**Student:** You claim that a metallic carbon tube has an acoustic-phonon mean free path proportional to diameter over temperature. A tube has a continuum of phonons. How can a small model prove anything about it?

**Lecturer:** Take one strain coordinate and two electron channels, solve that exactly, and then compare it with the sum over phonons. The claim is

$$\lambda=\frac{\pi d\,\rho c^2(\hbar v_F)^2}{\Xi^2 k_BT}.$$

Here $d$ is the diameter, $\rho$ the mass per area, $c$ the sound speed and $v_F$ the electron speed. The coupling $\Xi$ is the backscattering matrix element per unit strain. Scattering conserves spin and valley, so each right mover has one left-moving partner at its energy. I define $\lambda$ by the mean reflection probability of a short piece of length $a$: $1/\lambda=\lim_{a\to0}\langle R\rangle/a$.

**Student:** Then write down the model.

**Lecturer:** A cell of length $a$ has one uniform strain $\varepsilon$, frozen while the electron crosses. This uses $c\ll v_F$. With the right and left movers as the two components of $\psi$,

$$H=-i\hbar v_F\sigma_z\partial_x+\Xi\varepsilon\,\sigma_x .$$

Put the electron at the band crossing, $E=0$. Multiplying $H\psi=0$ by $i\sigma_z/(\hbar v_F)$ and using $\sigma_z\sigma_x=i\sigma_y$ gives

$$\partial_x\psi=\frac{\Xi\varepsilon}{\hbar v_F}\sigma_y\psi,\qquad \psi(a)=(\cosh\theta+\sigma_y\sinh\theta)\,\psi(0),\qquad \theta=\frac{\Xi\varepsilon a}{\hbar v_F}.$$

For a wave arriving from the left, $\psi(0)=(1,r)^T$ and $\psi(a)=(t,0)^T$. The second component gives $r=-i\tanh\theta$, and the first then gives $t=1/\cosh\theta$. Hence

$$R=\tanh^2\theta,\qquad \mathcal T=\frac{1}{\cosh^2\theta},\qquad \frac{R}{\mathcal T}=\sinh^2\theta .$$

**Student:** There is no temperature and no diameter in that.

**Lecturer:** They enter through the strain. The tube has mass per length $\pi d\rho$, so its elastic energy in the cell is

$$U=\tfrac12Ka\varepsilon^2,\qquad K=\pi d\rho c^2 .$$

The classical Boltzmann weight $e^{-U/k_BT}$ makes $\varepsilon$ Gaussian with zero mean and $\langle\varepsilon^2\rangle=k_BT/(Ka)$. Therefore

$$s\equiv\langle\theta^2\rangle=\frac{\Xi^2a^2}{(\hbar v_F)^2}\,\frac{k_BT}{Ka}=\frac{a\,\Xi^2k_BT}{\pi d\rho c^2(\hbar v_F)^2}.$$

**Student:** That is $a$ divided by your claimed $\lambda$. But $\langle\theta^2\rangle$ is not $\langle R\rangle$.

**Lecturer:** For every real $\theta$, $\theta^2-\tfrac23\theta^4\le\tanh^2\theta\le\theta^2$. A Gaussian has $\langle\theta^4\rangle=3s^2$, so

$$s-2s^2\le\langle R\rangle\le s .$$

Divide by $a$ and let $a\to0$. Since $s$ is proportional to $a$, both bounds tend to $s/a$, and $1/\lambda=s/a$. This is the claimed formula.

**Student:** So a cell of finite length gives the wrong answer?

**Lecturer:** The ratio $a/\langle R\rangle$ does depend on $a$. A different average removes that dependence. From $\langle e^{\pm2\theta}\rangle=e^{2s}$,

$$\left\langle\frac{R}{\mathcal T}\right\rangle=\frac{\langle\cosh2\theta\rangle-1}{2}=\frac{e^{2a/\lambda}-1}{2},
\qquad
\lambda=\frac{2a}{\ln\!\left(1+2\langle R/\mathcal T\rangle\right)} .$$

Within the model, this inversion holds at any cell length.

**Student:** Show me numbers for a 1.5 nm tube at 100 K.

**Lecturer:** These are the parameters of the model tube, all assumed: $\rho=$ 8 × 10⁻⁷ kg/m², $c=$ 2 × 10⁴ m/s, $v_F=$ 8 × 10⁵ m/s and $\Xi=$ 5 eV. They give $K=$ 1.51 × 10⁻⁶ N and, from the formula, $\lambda=$ 1.21 × 10⁴ nm. In a cell of 1000 nm the root-mean-square strain is 3.03 × 10⁻⁵, and that of $\theta$ is 0.287. Averaging the exact reflection over the Gaussian strain gives:

| $a$ (nm) | $\langle R/\mathcal T\rangle$ | $a/\langle R\rangle$ (nm) | $2a/\ln(1+2\langle R/\mathcal T\rangle)$ (nm) |
|---:|---:|---:|---:|
| 1000 | 0.0898 | 1.40 × 10⁴ | 1.21 × 10⁴ |
| 100 | 0.00832 | 1.23 × 10⁴ | 1.21 × 10⁴ |
| 10 | 8.26 × 10⁻⁴ | 1.21 × 10⁴ | 1.21 × 10⁴ |

The third column approaches the formula as the cell shrinks. The last column equals it in every row.

The curve of $a/\langle R\rangle$ climbs away from the flat line of the inversion as the cell grows. Both estimates of the mean free path are plotted against the cell length $a$, for the same 1.5 nm tube at 100 K with $\rho$, $c$, $v_F$ and $\Xi$ held at their assumed values. Towards short cells the two curves merge at $\lambda$.

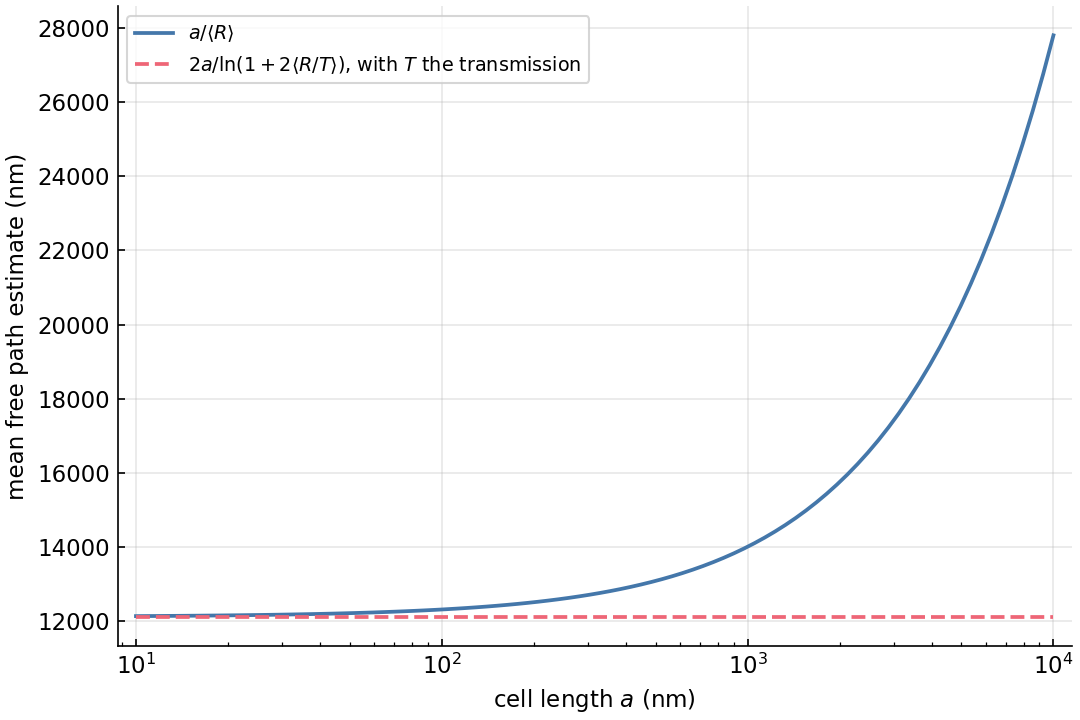

**Student:** One strain coordinate is still not a tube. Put two cells in series.

**Lecturer:** At $E=0$ both transfer matrices are exponentials of $\sigma_y$, so they commute and their arguments add: $\theta=\theta_1+\theta_2$. Independent strains have additive variances, hence

$$1+2\left\langle\frac{R}{\mathcal T}\right\rangle=e^{2(s_1+s_2)}=e^{2(a_1+a_2)/\lambda}.$$

The inversion returns the same $\lambda$ for the total length. By repetition this holds for any number of cells.

**Student:** You chose $E=0$. An electron with wavenumber $k\neq0$ needs a phonon of wavenumber $q=2|k|$ to turn round. Shouldn't that bring in the energy?

**Lecturer:** Compare with the golden rule for a tube of length $L$ and mass $M=\pi d\rho L$. Absorption and emission together have the squared matrix element

$$|V|^2=\Xi^2q^2\,\frac{\hbar}{2M\omega_q}(2N_q+1),\qquad \omega_q=cq .$$

For thermally populated modes, $\hbar\omega_q\ll k_BT$ and $2N_q+1\to2k_BT/(\hbar\omega_q)$. Then

$$|V|^2\to\frac{\Xi^2k_BT}{Mc^2}=\frac{\Xi^2k_BT}{KL}.$$

The wavenumber cancels: the squared strain per phonon grows as $q$, while the thermal occupation falls as $1/q$. This is also the model's strain variance with $a$ replaced by $L$, multiplied by $\Xi^2$.

**Student:** And the rate?

**Lecturer:** Neglect the phonon energy in energy conservation, again using $c\ll v_F$. The left-moving channel has $L/(2\pi\hbar v_F)$ states per energy, so

$$\frac1\tau=\frac{2\pi}{\hbar}\,\frac{\Xi^2k_BT}{KL}\,\frac{L}{2\pi\hbar v_F}
=\frac{\Xi^2k_BT}{K\hbar^2v_F},\qquad
\lambda=v_F\tau=\frac{K(\hbar v_F)^2}{\Xi^2k_BT}.$$

The length $L$ cancels, and the result equals that of the single cell.

**Student:** What about occupied final states? You left out Pauli blocking.

**Lecturer:** Let $f$ and $f'$ be the occupations of the two movers. With equal rates in both directions, the net flow is proportional to $f(1-f')-f'(1-f)=f-f'$. The blocking terms cancel, so $1/\tau$ is the coefficient that governs the net backscattering.

**Student:** At 100 K, are the modes really classical?

**Lecturer:** Test an electron at energy $k_BT$ from the crossing. Its phonon has $q=2k_BT/(\hbar v_F)$, so $\hbar\omega_q/(k_BT)=2c/v_F=$ 0.0500 for the assumed speeds. Keeping the full factor $2N_q+1$ in the rate changes $\lambda$ by a fraction 2.1 × 10⁻⁴, downward. The temperature cancels from this ratio because the electron energy was scaled with $k_BT$.

**Student:** Then say where $d/T$ comes from in one step.

**Lecturer:** The strain variance is $k_BT/(\pi d\rho c^2a)$: heating raises it, and a larger circumference stiffens the tube and lowers it. Backscattering follows that variance. With $\rho$, $c$, $v_F$ and $\Xi$ held fixed, $\lambda\propto d/T$, so doubling both diameter and temperature leaves $\lambda$ unchanged.